# Tunnelling levels and nuclear-spin weights of the water dimer

## Problem

A water dimer consists of monomer $a$ (oxygen $a$, hydrogens 1 and 2) and monomer $b$ (oxygen $b$, hydrogens 3 and 4). Both oxygen nuclei are $^{16}\mathrm O$, of spin 0. The hydrogen nuclei have spin $I=1/2$ in $\mathrm{(H_2O)_2}$ and $I=1$ in $\mathrm{(D_2O)_2}$. The dimer is described by the following model.

1. The nuclei move on the potential surface of one nondegenerate, totally symmetric electronic state. There is no external field, the Hamiltonian $H$ contains no nuclear spins, and no covalent bond is broken.
2. The assumed equilibrium structure has one hydrogen bond. One monomer, the donor, has a bound and a free hydrogen; the other is the acceptor. The point group is $C_s$: the mirror plane contains the donor and the acceptor's oxygen, and the two acceptor hydrogens are mirror images of each other.
3. A *version* is a numbered copy of this structure, and copies related by a rotation or translation count as the same. It is written $(wx;yz)$, with $y$ the bound and $z$ the free hydrogen of the donor. The acceptor hydrogen $w$ lies on the side of the mirror plane towards which $\mathbf d_y\times\mathbf d_z$ points, and $x$ lies on the other side. Here $\mathbf d_y$ and $\mathbf d_z$ are the vectors from the donor's oxygen to $y$ and $z$.
4. Each version carries one real, localised state that is even under the mirror reflection and has angular momentum $J=0$, nuclear spin excluded. These states are obtained from one of them by relabelling the nuclei, which fixes their signs. They are taken as orthonormal, $H$ is restricted to the space they span, and their common diagonal element is the zero of energy.
5. Three tunnelling processes couple the versions, with the assumed frequencies in the table below; $h$ is Planck's constant. All other off-diagonal elements are set to zero.

| Process | Takes $(wx;yz)$ to | Matrix element | Assumed value |
|---|---|---|---|
| Acceptor switch | $(xw;yz)$ | $-h\alpha$ | $\alpha$ = 140 GHz |
| Donor–acceptor interchange | $(yz;xw)$ or $(zy;wx)$ | $-h\gamma$ | $\gamma$ = 5 GHz |
| Bifurcation | $(xw;zy)$ | $-h\beta$ | $\beta$ = 0.5 GHz |

**(a)** Find the $J=0$ tunnelling levels of this model of $\mathrm{(H_2O)_2}$ and their symmetry species.

**(b)** Find the nuclear-spin weight of each species for $\mathrm{(H_2O)_2}$ and for $\mathrm{(D_2O)_2}$.

**(c)** Find how the $\mathrm{(H_2O)_2}$ molecules with $J=0$ are distributed over these levels at $T$ = 5 K. Take all allowed states, including those of different nuclear spin, to be in thermal equilibrium.

## Answer

**(a)** The molecular symmetry group is $G_{16}$, and there are eight versions. The $8\times8$ tunnelling matrix has the eigenvalues $h\nu$, with

$$\nu(q,p)=-p\,\alpha-2\gamma\cos\frac{\pi q}{2}-(-1)^q\beta ,\qquad q=0,1,2,3,\quad p=\pm1 . \tag{1}$$

The number $p$ is the parity and appears as the superscript of the species, which are defined by the character table in step 1. The eight states form six levels, of which $\mathrm E^+$ and $\mathrm E^-$ are doubly degenerate in space.

| Species | $q$ | $p$ | $\nu$ | $\nu$ (GHz) |
|---|---|---|---|---|
| $\mathrm A_1^+$ | 0 | $+1$ | $-\alpha-2\gamma-\beta$ | -150.5 |
| $\mathrm E^+$ | 1, 3 | $+1$ | $-\alpha+\beta$ | -139.5 |
| $\mathrm B_1^+$ | 2 | $+1$ | $-\alpha+2\gamma-\beta$ | -130.5 |
| $\mathrm A_2^-$ | 0 | $-1$ | $\alpha-2\gamma-\beta$ | 129.5 |
| $\mathrm E^-$ | 1, 3 | $-1$ | $\alpha+\beta$ | 140.5 |
| $\mathrm B_2^-$ | 2 | $-1$ | $\alpha+2\gamma-\beta$ | 149.5 |

**(b)** The weight $g$ is the number of states of a level, space and spin together, that obey the exchange symmetry of the nuclei. It is the same for both parities. With

$$n=2I+1,\qquad \eta=(-1)^{2I},\qquad u=\tfrac12n(n+\eta),\qquad v=\tfrac12n(n-\eta), \tag{2}$$

the weights are as follows.

| Species | $g$ | $\mathrm{(H_2O)_2}$ | $\mathrm{(D_2O)_2}$ |
|---|---|---|---|
| $\mathrm A_1$ | $u(u+1)/2$ | 1 | 21 |
| $\mathrm B_1$ | $u(u-1)/2$ | 0 | 15 |
| $\mathrm A_2$ | $v(v-1)/2$ | 3 | 3 |
| $\mathrm B_2$ | $v(v+1)/2$ | 6 | 6 |
| $\mathrm E$ | $uv$ | 3 | 18 |

The level $\mathrm B_1^+$ therefore has no allowed state in $\mathrm{(H_2O)_2}$.

**(c)** The most populated level is $\mathrm E^+$, with 61.0 % of the $J=0$ molecules. The lowest level, $\mathrm A_1^+$, holds 22.6 %, and the three levels of odd parity together hold 16.4 %.

The weights rest on premise 1 and the given spins, and the list of species on premises 1 to 4. The frequencies and populations also use premise 5 and are results of the model.

## Solution

### 1. The group and its species

A permutation that keeps the covalent bonds intact may exchange 1 with 2, may exchange 3 with 4, and may exchange the two monomers as wholes. These three choices give $2\times2\times2=8$ permutations, which form a group $G_8$. The inversion $E^*$ of all particle coordinates through the centre of mass commutes with each of them and with $H$. The molecular symmetry group is thus the direct product

$$G_{16}=G_8\times\{E,E^*\},$$

where $E$ is the identity.

By convention the cycle $(1\,3\,2\,4)$ replaces the label 1 by 3, 3 by 2, 2 by 4 and 4 by 1, and in a product the right-hand factor acts first. Define

$$r=(ab)(1\,3\,2\,4),\qquad s=(12).$$

Following the labels through the products gives

$$r^2=(12)(34),\qquad r^4=s^2=E,\qquad srs=r^{-1}. \tag{3}$$

The eight permutations are $r^ks^m$ with $k=0,1,2,3$ and $m=0,1$. By (3), conjugation with $s$ exchanges $r$ and $r^3$, and conjugation with $r$ turns $r^ks$ into $r^{k+2}s$. There are therefore five classes: $\{E\}$, $\{s,r^2s\}$, $\{r^2\}$, $\{r,r^3\}$ and $\{rs,r^3s\}$.

In a one-dimensional representation, (3) requires $s=\pm1$ and $r=r^{-1}=\pm1$, which gives four representations. A two-dimensional one is

$$r=\begin{pmatrix}i&0\\0&-i\end{pmatrix},\qquad s=\begin{pmatrix}0&1\\1&0\end{pmatrix}. \tag{4}$$

It is irreducible because the two matrices have no common eigenvector. The squared dimensions add up to $4\times1+4=8$, the order of $G_8$, so the list is complete. The traces give the character table, which also fixes the names used here.

| Class | $E$ | $s$ | $r^2$ | $r$ | $rs$ |
|---|---|---|---|---|---|
| Number of elements | 1 | 2 | 1 | 2 | 2 |
| $\mathrm A_1$ | 1 | 1 | 1 | 1 | 1 |
| $\mathrm B_1$ | 1 | 1 | 1 | −1 | −1 |
| $\mathrm A_2$ | 1 | −1 | 1 | 1 | −1 |
| $\mathrm B_2$ | 1 | −1 | 1 | −1 | 1 |
| $\mathrm E$ | 2 | 0 | −2 | 0 | 0 |

Each row gives two species of $G_{16}$, marked $+$ or $-$ according to whether $E^*$ acts as $+1$ or $-1$.

### 2. The eight versions

A version is fixed by three choices: which monomer is the donor, which of its hydrogens is bound, and which acceptor hydrogen takes the place $w$. There are thus eight versions. Let $\lvert0,0\rangle$ be the state of $(12;34)$ and define

$$\lvert k,m\rangle=r^ks^m\lvert0,0\rangle ,$$

with $k$ counted modulo 4 and $m$ modulo 2. Relabelling $(12;34)$ produces each version once.

| $k$ | $r^k$ | Version for $m=0$ | $r^ks$ | Version for $m=1$ |
|---|---|---|---|---|
| 0 | $E$ | $(12;34)$ | $(12)$ | $(21;34)$ |
| 1 | $(ab)(1\,3\,2\,4)$ | $(34;21)$ | $(ab)(14)(23)$ | $(43;21)$ |
| 2 | $(12)(34)$ | $(21;43)$ | $(34)$ | $(12;43)$ |
| 3 | $(ab)(1\,4\,2\,3)$ | $(43;12)$ | $(ab)(13)(24)$ | $(34;12)$ |

Inversion reverses every position vector but leaves the cross product $\mathbf d_y\times\mathbf d_z$ unchanged. It therefore puts each acceptor hydrogen on the other side of the plane and takes $(wx;yz)$ to $(xw;yz)$. The combination $sE^*$ returns $(12;34)$ to itself and acts on its internal coordinates as the mirror reflection. By premise 4 the state is even under this reflection and, having $J=0$, is unaffected by rotations. Hence $sE^*\lvert0,0\rangle=\lvert0,0\rangle$, or $E^*\lvert0,0\rangle=s\lvert0,0\rangle$.

Together with $sr^k=r^{-k}s$ from (3), this fixes the action of the three generators on the whole basis:

$$r\lvert k,m\rangle=\lvert k+1,m\rangle,\qquad s\lvert k,m\rangle=\lvert-k,m+1\rangle,\qquad E^*\lvert k,m\rangle=\lvert k,m+1\rangle . \tag{5}$$

### 3. The tunnelling matrix

Apply the three processes of premise 5 to the table of versions. The acceptor switch changes $m$ at fixed $k$. The two interchanges change $k$ by $+1$ and $-1$ at fixed $m$; for example, they take $(12;34)$ to $(34;21)$ and $(43;12)$. Bifurcation changes $k$ by 2 at fixed $m$. With the basis ordered as $k=0,1,2,3$ for $m=0$ and then for $m=1$,

$$H=-h\begin{pmatrix}
0&\gamma&\beta&\gamma&\alpha&0&0&0\\
\gamma&0&\gamma&\beta&0&\alpha&0&0\\
\beta&\gamma&0&\gamma&0&0&\alpha&0\\
\gamma&\beta&\gamma&0&0&0&0&\alpha\\
\alpha&0&0&0&0&\gamma&\beta&\gamma\\
0&\alpha&0&0&\gamma&0&\gamma&\beta\\
0&0&\alpha&0&\beta&\gamma&0&\gamma\\
0&0&0&\alpha&\gamma&\beta&\gamma&0
\end{pmatrix}.$$

Comparison with (5) shows that within this space

$$H=-h\left[\alpha E^*+\gamma\,(r+r^{-1})+\beta r^2\right]. \tag{6}$$

This operator commutes with $r$ and $E^*$. It also commutes with $s$, because conjugation with $s$ exchanges $r$ and $r^{-1}$ and leaves $r^2$ unchanged. The matrix therefore has the full symmetry $G_{16}$.

### 4. Eigenvalues and their species

By (5), $r$ and $E^*$ are cyclic shifts of $k$ and $m$. They are diagonalised by the discrete Fourier transform

$$\psi_{q,p}=\frac1{\sqrt8}\sum_{k=0}^{3}\sum_{m=0}^{1}i^{-qk}\,p^{\,m}\,\lvert k,m\rangle ,\qquad q=0,1,2,3,\quad p=\pm1 .$$

Inserting (5) and renaming the summation indices gives

$$r\,\psi_{q,p}=i^{\,q}\psi_{q,p},\qquad E^*\psi_{q,p}=p\,\psi_{q,p},\qquad s\,\psi_{q,p}=p\,\psi_{-q,p}, \tag{7}$$

with $q$ counted modulo 4. In (6) one may now replace $E^*$ by $p$, $r+r^{-1}$ by $i^{\,q}+i^{-q}=2\cos(\pi q/2)$, and $r^2$ by $(-1)^q$. The result is (1).

The species follow from (7) and the character table.

- For $q=0$, $r=+1$ and $s=p$. The state is $\mathrm A_1^+$ for $p=+1$ and $\mathrm A_2^-$ for $p=-1$.
- For $q=2$, $r=-1$ and $s=p$. The state is $\mathrm B_1^+$ for $p=+1$ and $\mathrm B_2^-$ for $p=-1$.
- For $q=1$ and 3, the pair $\psi_{1,p}$ and $p\,\psi_{3,p}$ transforms by the matrices (4). It spans $\mathrm E^+$ for $p=+1$ and $\mathrm E^-$ for $p=-1$.

The eight localised states thus span

$$\mathrm A_1^+\oplus\mathrm E^+\oplus\mathrm B_1^+\oplus\mathrm A_2^-\oplus\mathrm E^-\oplus\mathrm B_2^- .$$

This decomposition does not depend on premise 5. The eight functions $\psi_{q,p}$ have distinct pairs of eigenvalues $(i^{\,q},p)$, so they are eigenstates of any matrix in this space that commutes with $r$ and $E^*$. If that matrix also commutes with $s$, the states $q=1$ and $q=3$ have equal energy.

Equation (1) assigns a separate effect to each process. The acceptor switch separates the even levels from the odd ones by $2\alpha$. Interchange splits each set into three levels with spacing $2\gamma$. Bifurcation lowers the A and B levels by $\beta$ and raises the E levels by $\beta$, so it adds no further splitting. For $\alpha>2\gamma$ and $\gamma>\beta>0$, conditions that the assumed values meet, the energies rise in the order of the decomposition above.

### 5. Nuclear-spin weights

By the spin–statistics theorem, the total wave function is multiplied by $\eta=(-1)^{2I}$ when two hydrogen nuclei are exchanged, and is unchanged when the two spinless oxygen nuclei are exchanged. Each permutation $P$ of $G_8$ must therefore multiply it by a sign $\sigma(P)$, equal to $\eta$ if $P$ is an odd permutation of the hydrogens and to 1 if it is even. A four-cycle is a product of three transpositions, so $\sigma(r)=\eta$. The theorem places no condition on $E^*$, and the weights do not depend on parity.

The spin space has $n^4$ product states, each specified by the spin projections of the four hydrogens. The trace $\chi_{\rm spin}(P)$ is the number of these states that $P$ leaves unchanged. A state is unchanged when all hydrogens in the same cycle have the same projection, so each cycle, including a cycle of length one, contributes a factor $n$.

| Class | $E$ | $s$ | $r^2$ | $r$ | $rs$ |
|---|---|---|---|---|---|
| Cycles of hydrogens | 4 | 3 | 2 | 1 | 2 |
| $\chi_{\rm spin}$ | $n^4$ | $n^3$ | $n^2$ | $n$ | $n^2$ |
| $\sigma$ | 1 | $\eta$ | 1 | $\eta$ | 1 |

Consider the operator

$$\Pi=\frac18\sum_{P\in G_8}\sigma(P)\,P ,$$

in which $P$ acts on positions and spins together. Since $\sigma(PP')=\sigma(P)\sigma(P')$, it satisfies $P\,\Pi=\sigma(P)\,\Pi$, and it leaves every allowed state unchanged. It is therefore the projector onto the allowed states, and its trace counts them.

On the product of a spatial level of species $\Gamma$ with the spin space, the trace of $P$ is $\chi_\Gamma(P)\,\chi_{\rm spin}(P)$. Summing over the classes gives

$$g(\Gamma)=\frac18\left[n^4\chi_\Gamma(E)+2\eta n^3\chi_\Gamma(s)+n^2\chi_\Gamma(r^2)+2\eta n\,\chi_\Gamma(r)+2n^2\chi_\Gamma(rs)\right]. \tag{8}$$

Because $\eta^2=1$, the definitions (2) give $n^4+2\eta n^3+n^2=4u^2$ and $n^2+\eta n=2u$. The same relations hold for $v$ with $-\eta$ in place of $\eta$. Inserting the rows of the character table into (8) then yields

$$g(\mathrm A_1)=\frac{4u^2+4u}{8},\qquad g(\mathrm B_1)=\frac{4u^2-4u}{8},$$

$$g(\mathrm A_2)=\frac{4v^2-4v}{8},\qquad g(\mathrm B_2)=\frac{4v^2+4v}{8},\qquad g(\mathrm E)=\frac{2n^4-2n^2}{8}=uv .$$

These are the formulas of answer (b). The trace for an E level runs over both spatial components, so $g(\mathrm E)$ takes no further factor of 2.

For protons $n=2$ and $\eta=-1$, so $u$ = 1 and $v$ = 3. For deuterons $n=3$ and $\eta=+1$, so $u$ = 6 and $v$ = 3. These values give the two numerical columns of answer (b).

The six $J=0$ levels contain each one-dimensional species of $G_8$ once and E twice. Their weights add up to

$$u^2+v^2+2uv=(u+v)^2=n^4 ,$$

which is 16 states for $\mathrm{(H_2O)_2}$ and 81 for $\mathrm{(D_2O)_2}$. Tunnelling thus distributes over the six levels as many states as a single version has spin states.

The zero weight of $\mathrm B_1$ in $\mathrm{(H_2O)_2}$ also follows directly. A $\mathrm B_1$ spatial function is even under $(12)$ and $(34)$, so each pair of protons must be in its antisymmetric spin state, the singlet. The product of the two singlets is even under the monomer exchange $(ab)(13)(24)$, whereas the $\mathrm B_1$ function is odd. The total function would change sign, although $\sigma=+1$ for this permutation, so it is excluded.

### 6. Frequencies and populations

With the assumed values, (1) puts the lowest level at

$\nu(\mathrm A_1^+)$ = −(140 GHz + 2 × 5 GHz + 0.5 GHz) = -150.5 GHz,

and the other entries of answer (a) follow in the same way. Levels of equal $q$ and opposite parity are $2\alpha$ = 280.0 GHz apart. Within each parity, the E level lies $2\gamma+2\beta$ = 11.0 GHz above the A level and $2\gamma-2\beta$ = 9.0 GHz below the B level.

Although $\mathrm B_1^+$ is absent, the five remaining levels of $\mathrm{(H_2O)_2}$ determine all three parameters, since (1) gives

$$\alpha=\frac{\nu(\mathrm E^-)-\nu(\mathrm E^+)}{2},\qquad \gamma=\frac{\nu(\mathrm B_2^-)-\nu(\mathrm A_2^-)}{4},\qquad \beta=\frac{2\nu(\mathrm E^-)-\nu(\mathrm A_2^-)-\nu(\mathrm B_2^-)}{4}.$$

Let $\Delta_j=\nu_j-\nu(\mathrm A_1^+)$ be the height of level $j$ above the lowest one, and let $k_{\rm B}$ be Boltzmann's constant. In thermal equilibrium each allowed state has a probability proportional to its Boltzmann factor. The fraction of the $J=0$ molecules in level $j$ is therefore

$$f_j=\frac{g_j\,e^{-h\Delta_j/k_{\rm B}T}}{Z},\qquad Z=\sum_j g_j\,e^{-h\Delta_j/k_{\rm B}T}. \tag{9}$$

At 5 K the thermal frequency is $k_{\rm B}T/h$ = 104.2 GHz. The exponent for $\mathrm E^+$, for example, is −(11.0 GHz)/(104.2 GHz) = −0.106. The sum over the six levels is $Z$ = 4.424.

| Level | $\Delta_j$ (GHz) | $e^{-h\Delta_j/k_{\rm B}T}$ | $g_j$ | $f_j$ (%) |
|---|---|---|---|---|
| $\mathrm A_1^+$ | 0 | 1 | 1 | 22.6 |
| $\mathrm E^+$ | 11.0 | 0.900 | 3 | 61.0 |
| $\mathrm B_1^+$ | 20.0 | 0.825 | 0 | 0 |
| $\mathrm A_2^-$ | 280.0 | 0.0680 | 3 | 4.6 |
| $\mathrm E^-$ | 291.0 | 0.0612 | 3 | 4.2 |
| $\mathrm B_2^-$ | 300.0 | 0.0562 | 6 | 7.6 |

By (9), the ratio of the populations of the two lowest levels is

$$\frac{f(\mathrm E^+)}{f(\mathrm A_1^+)}=3\exp\left[-\frac{2h(\gamma+\beta)}{k_{\rm B}T}\right],$$

which equals 2.70 at 5 K. The level $\mathrm E^+$ holds more molecules than the ground level at all temperatures above $2h(\gamma+\beta)/(k_{\rm B}\ln3)$, which is 0.481 K in this model.

The population of $\mathrm E^+$ passes through a broad maximum when the fractions (9) of the five allowed levels of $\mathrm{(H_2O)_2}$ are plotted against temperature, with $\alpha$ = 140 GHz, $\gamma$ = 5 GHz and $\beta$ = 0.5 GHz held fixed. It first grows at the expense of $\mathrm A_1^+$ and then falls as the odd levels fill, until $\mathrm B_2^-$, which has the largest weight, overtakes it at 20 K. At still higher temperatures each fraction tends to the level's share of the 16 allowed states.

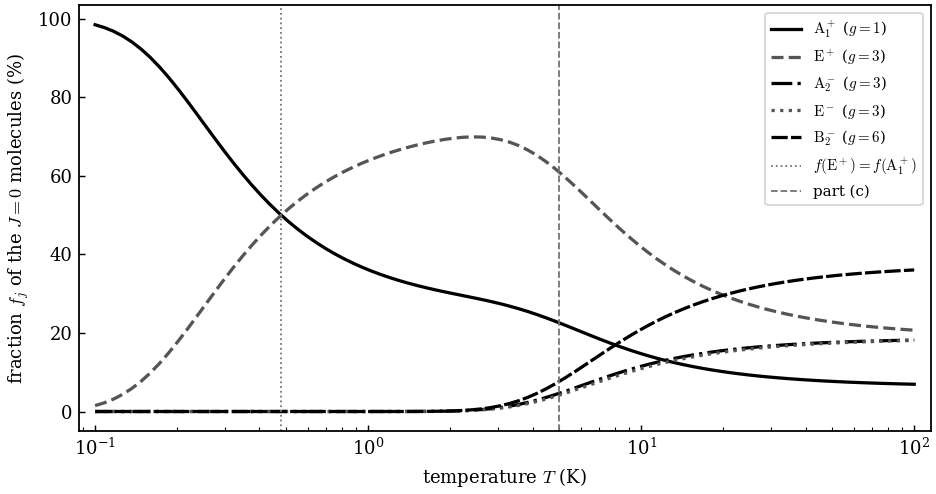

